## Contact-angle titration of an ionizable oxide

A drop of electrolyte rests on a smooth, uniform oxide at its equilibrium contact angle $\theta$, measured through the liquid. The tensions of the solid–liquid, solid–vapour and liquid–vapour interfaces are $\gamma_{SL}$, $\gamma_{SV}$ and $\gamma$. The elementary charge $e$ is positive, $\sigma_0$ is the charge per area of the proton-exchanging surface groups, and pzc is the pH at which $\sigma_0=0$. The electric potential is zero in the bulk solution.

The following premises hold throughout:

- Temperature and pressure are fixed, and $\gamma_{SV}$ and $\gamma$ do not depend on pH.
- The solution is ideal and its ions are monovalent. With $n_i$ the bulk number density of ion $i$, the cation densities sum to $n$, and so do the anion densities. This $n$ is fixed: acid or base replaces an equal amount of salt.
- The surface groups exchange protons alone. All other ions stay in a diffuse layer that begins at the plane of $\sigma_0$.
- The drop is large enough for proton exchange with the surface to leave its bulk pH unchanged.

### Problem 1: Tension and proton uptake

Show that

$$d\gamma_{SL}=\frac{\ln(10)\,kT}{e}\,\sigma_0\,d\mathrm{pH}.$$

**Solution.** Take $\gamma_{SL}$ as the excess grand potential per area. The Gibbs adsorption equation at fixed temperature is

$$d\gamma_{SL}=-\sum_i\Gamma_i\,d\mu_i ,$$

where $\Gamma_i$ is the excess of mobile species $i$ per area. The number of surface groups is fixed, so protons bound to the surface are counted relative to its neutral state. Their excess is $\sigma_0/e$, which is negative when protons have been released.

The diffuse layer adds a second contribution. Let $z$ be the distance from the surface and $\phi(z)=e\psi(z)/kT$ the reduced potential. The Boltzmann distribution gives every cation the excess $n_iG_+$ and every anion the excess $n_iG_-$, with

$$G_\pm=\int_0^\infty\left(e^{\mp\phi(z)}-1\right)dz .$$

In an ideal solution $d\mu_i=kT\,dn_i/n_i$. The diffuse-layer sum is therefore

$$\sum_i\Gamma_i^{\mathrm{diff}}d\mu_i=kT\left(G_+\sum_{\text{cations}}dn_i+G_-\sum_{\text{anions}}dn_i\right)=0,$$

because both ion totals are fixed. Water gives no term either. With $n_w$ its number density, the Gibbs–Duhem equation reads $n_w\,d\mu_w=-kT\sum_i dn_i=0$.

What remains is $d\gamma_{SL}=-(\sigma_0/e)\,d\mu_{\mathrm H}$. With $\mathrm{pH}=-\log_{10}a_{\mathrm H}$, where $a_{\mathrm H}$ is the proton activity in the bulk, $d\mu_{\mathrm H}=-\ln(10)\,kT\,d\mathrm{pH}$. Substitution gives the stated equation.

### Problem 2: From tension to contact angle

Derive $\cos\theta$ as a function of pH. Determine how $\theta$ responds when $\sigma_0$ is positive below the pzc and negative above it. Invert the relation to obtain the charge.

**Solution.** Young's equation is

$$\gamma\cos\theta=\gamma_{SV}-\gamma_{SL}.$$

At constant $\gamma$ and $\gamma_{SV}$ it gives $\gamma\,d\cos\theta=-d\gamma_{SL}$. Inserting Problem 1 and integrating from the pzc,

$$\boxed{\;\cos\theta(\mathrm{pH})=\cos\theta(\mathrm{pzc})-\frac{\ln(10)\,kT}{e\gamma}\int_{\mathrm{pzc}}^{\mathrm{pH}}\sigma_0\,d\mathrm{pH}'\;}$$

as long as the right-hand side lies between $-1$ and $1$.

Above the pzc the integrand is negative and the path runs upward, so the integral is negative. Below the pzc the integrand is positive and the path runs downward, so the integral is again negative. In both cases $\cos\theta$ rises, and $\theta$ falls because the cosine decreases between $0$ and $\pi$. Charging of either sign lowers the contact angle.

Differentiation gives the titration equation

$$\sigma_0=-\frac{e\gamma}{\ln(10)\,kT}\,\frac{d\cos\theta}{d\mathrm{pH}} .$$

Two angles, at $\mathrm{pH}_1$ and $\mathrm{pH}_2$, yield the mean charge over the interval:

$$\bar\sigma_0=-\frac{e\gamma}{\ln(10)\,kT}\,\frac{\cos\theta_2-\cos\theta_1}{\mathrm{pH}_2-\mathrm{pH}_1}.$$

### Problem 3: Charge of the silanol groups

A surface carries $N$ silanols per area with the equilibria

$$\mathrm{SiOH_2^+}\rightleftharpoons\mathrm{SiOH}+\mathrm{H^+}\;(K_1),\qquad \mathrm{SiOH}\rightleftharpoons\mathrm{SiO^-}+\mathrm{H^+}\;(K_2).$$

Express $\sigma_0$ through the surface potential $\psi_0$ and the pH, and show that it has the signs used in Problem 2.

**Solution.** Let $y=e\psi_0/kT$. The proton activity at the surface is $a_s=a_{\mathrm H}e^{-y}$. Relative to SiOH, the populations of $\mathrm{SiOH_2^+}$ and $\mathrm{SiO^-}$ are $a_s/K_1$ and $K_2/a_s$. They are equal at $a_s=\sqrt{K_1K_2}$. An uncharged surface has $y=0$, hence

$$\mathrm{pzc}=\frac{\mathrm pK_1+\mathrm pK_2}{2}.$$

Define

$$x=\ln(10)\,(\mathrm{pH}-\mathrm{pzc}),\qquad u=x+y,\qquad \delta=\sqrt{K_2/K_1}=10^{-(\mathrm pK_2-\mathrm pK_1)/2}.$$

Then $a_s=\sqrt{K_1K_2}\,e^{-u}$, and the two relative populations become $\delta e^{-u}$ and $\delta e^{u}$. The charge is

$$\frac{\sigma_0}{e}=N\,\frac{\delta e^{-u}-\delta e^{u}}{1+\delta e^{-u}+\delta e^{u}}=-N\,\frac{2\delta\sinh u}{1+2\delta\cosh u}.$$

Its slope is

$$\frac{d(\sigma_0/e)}{du}=-N\,\frac{2\delta(\cosh u+2\delta)}{(1+2\delta\cosh u)^2}<0 .$$

The diffuse layer supplies a second relation between $\sigma_0$ and $y$. With the solution's permittivity $\varepsilon$ and $\kappa^2=2ne^2/(\varepsilon kT)$, the Poisson–Boltzmann equation is $\phi''=\kappa^2\sinh\phi$. Its first integral for a potential that vanishes in the bulk is $\phi'=-2\kappa\sinh(\phi/2)$. Changing the variable from $z$ to $\phi$ in $G_\pm$ gives

$$G_\pm=\frac{2}{\kappa}\left(e^{\mp y/2}-1\right).$$

The interface as a whole is neutral, so $\sigma_0/e+n(G_+-G_-)=0$, and

$$\frac{\sigma_0}{e}=\frac{4n}{\kappa}\sinh\frac y2 .$$

Thus $y$ has the sign of $\sigma_0$, which is opposite to the sign of $u$. As $u$ grows, $\sigma_0$ and $y$ fall, so $x=u-y$ increases strictly with $u$ and vanishes at $u=0$. Each pH therefore has one solution $u$, with the sign of $\mathrm{pH}-\mathrm{pzc}$. The charge is positive below the pzc and negative above it.

### Problem 4: The titration integral in closed form

Evaluate the integral of Problem 2 for this surface.

**Solution.** Since $dx=\ln(10)\,d\mathrm{pH}$ and $x=u-y$,

$$\frac{\ln(10)}{e}\int_{\mathrm{pzc}}^{\mathrm{pH}}\sigma_0\,d\mathrm{pH}'=\int\frac{\sigma_0}{e}\,du-\int\frac{\sigma_0}{e}\,dy .$$

In the first integral insert the site equation, and in the second the diffuse-layer equation. Both start at zero:

$$\int_0^u\frac{\sigma_0}{e}\,du'=-N\ln\frac{1+2\delta\cosh u}{1+2\delta},\qquad
\int_0^y\frac{\sigma_0}{e}\,dy'=\frac{8n}{\kappa}\left(\cosh\frac y2-1\right).$$

The contact angle follows as

$$\cos\theta=\cos\theta(\mathrm{pzc})+\frac{kT}{\gamma}\left[N\ln\frac{1+2\delta\cosh u}{1+2\delta}+\frac{8n}{\kappa}\left(\cosh\frac y2-1\right)\right].$$

Neither term in the bracket can be negative, and both are even under a joint change of sign of $u$ and $y$. Equal distances in pH on the two sides of the pzc thus give equal contact angles in this model.

### Problem 5: Influence of silylation

Silylation replaces a fraction $f$ of the original $N_0$ silanols per area by groups that do not ionize, so $N=N_0(1-f)$. At fixed pH and fixed $K_1$, $K_2$, how does the charging term $\Delta=\cos\theta-\cos\theta(\mathrm{pzc})$ change with $f$?

**Solution.** Call the bracket of Problem 4 $W$. At fixed $x$ and $N$, $u=x+y$ changes with $y$ at unit rate, so

$$\frac{\partial W}{\partial y}=N\,\frac{2\delta\sinh u}{1+2\delta\cosh u}+\frac{4n}{\kappa}\sinh\frac y2=-\frac{\sigma_0}{e}+\frac{\sigma_0}{e}=0 .$$

The shift of the surface potential with $N$ therefore drops out to first order. The explicit dependence on $N$ remains:

$$\frac{\partial\Delta}{\partial f}=-\frac{kT\,N_0}{\gamma}\ln\frac{1+2\delta\cosh u}{1+2\delta}\le 0 .$$

More complete silylation reduces the charging term at a given pH. The reference value $\cos\theta(\mathrm{pzc})$ is a separate quantity for each $f$, since silylation also alters the uncharged surface.

### Problem 6: Partly silylated silica from pH 3 to 9

Apply the result to a model of partly silylated silica at 298 K in NaCl solution with a total cation concentration of 10 mM (1 mM = 1 mol m⁻³). The assumed surface parameters are $N_0=$ 5 nm⁻², $f=$ 0.8, $\mathrm pK_1=$ −1, $\mathrm pK_2=$ 7 and $\theta(\mathrm{pzc})=$ 70°. For the solution, assume a relative permittivity of 80 and $\gamma=$ 0.07 N/m. Find the contact angle from pH 3 to 9, then recover the mean charge between pH 8 and 9 from the two angles.

**Solution.** The assumed constants place the pzc at pH 3, so the titration starts from the uncharged surface. At pH 3 the cations are 1 mM H⁺ and 9 mM Na⁺. Their total is held fixed as the pH rises.

The remaining parameters are:

- ionizable site density $N=$ 1 nm⁻²
- screening length $1/\kappa=$ 3.07 nm
- diffuse-layer scale $4n/\kappa=$ 0.0740 nm⁻²
- site constant $\delta=$ 1.00 × 10⁻⁴
- voltage per pH unit $\ln(10)\,kT/e=$ 0.0591 V

Eliminating $y$ between the two charge equations leaves one equation for $u$ at each pH:

$$u-2\,\mathrm{arsinh}\!\left[-\frac{N\kappa}{4n}\,\frac{2\delta\sinh u}{1+2\delta\cosh u}\right]=\ln(10)\,(\mathrm{pH}-\mathrm{pzc}).$$

Its root gives $\sigma_0$ and $y$, and Problem 4 then gives $\theta$:

| pH | $\sigma_0$ (C/m²) | $\psi_0$ (V) | $\cos\theta$ | $\theta$ (degrees) |
|---|---|---|---|---|
| 3 | 0 | 0 | 0.3420 | 70.00 |
| 5 | −0.00128 | −0.00554 | 0.3425 | 69.97 |
| 6 | −0.00591 | −0.0247 | 0.3452 | 69.80 |
| 7 | −0.0159 | −0.0567 | 0.3540 | 69.27 |
| 8 | −0.0347 | −0.0922 | 0.3745 | 68.00 |
| 9 | −0.0683 | −0.126 | 0.4168 | 65.37 |

From pH 3 to 9 the model angle falls by 4.63 degrees. At pH 9 the site term contributes 0.0326 to the rise of $\cos\theta$, and the diffuse-layer term contributes 0.0421.

For the reverse step, insert the unrounded cosines at pH 8 and 9 into the interval formula of Problem 2:

$$\bar\sigma_0=-\frac{e\gamma}{\ln(10)\,kT}\,\frac{\cos\theta(9)-\cos\theta(8)}{9-8}.$$

The result is $\bar\sigma_0=$ −0.0500 C/m², which lies between the charges at the two ends of the interval. The angles have returned the surface charge without use of the site constants.

Problem 5 gives the sensitivity to surface preparation. At pH 9, raising $f$ by one hundredth lowers the charging term in $\cos\theta$ by 0.00163 to first order.

pH is varied from 3 to 9 in the plot of the charging term $\Delta=\cos\theta-\cos\theta(\mathrm{pzc})$ for several silylated fractions $f$, with the total cation concentration fixed at 10 mM, $N_0$ at 5 nm⁻² and the other parameters as above. Each curve starts from zero at the pzc and steepens as the surface charges. At a given pH above the pzc, the curve for a larger $f$ lies lower.

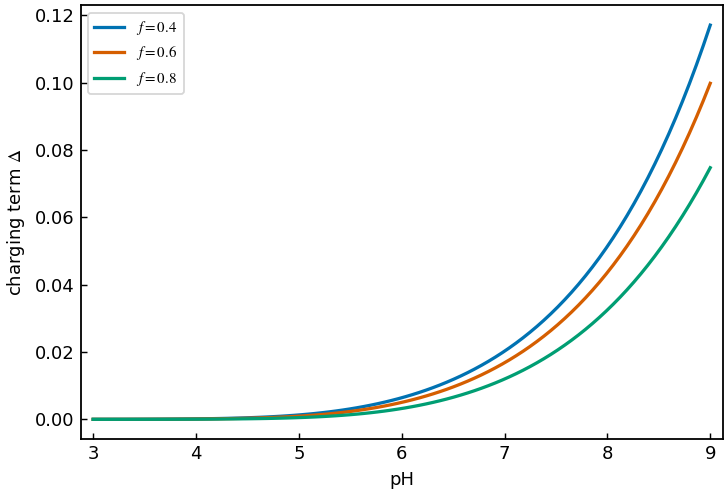

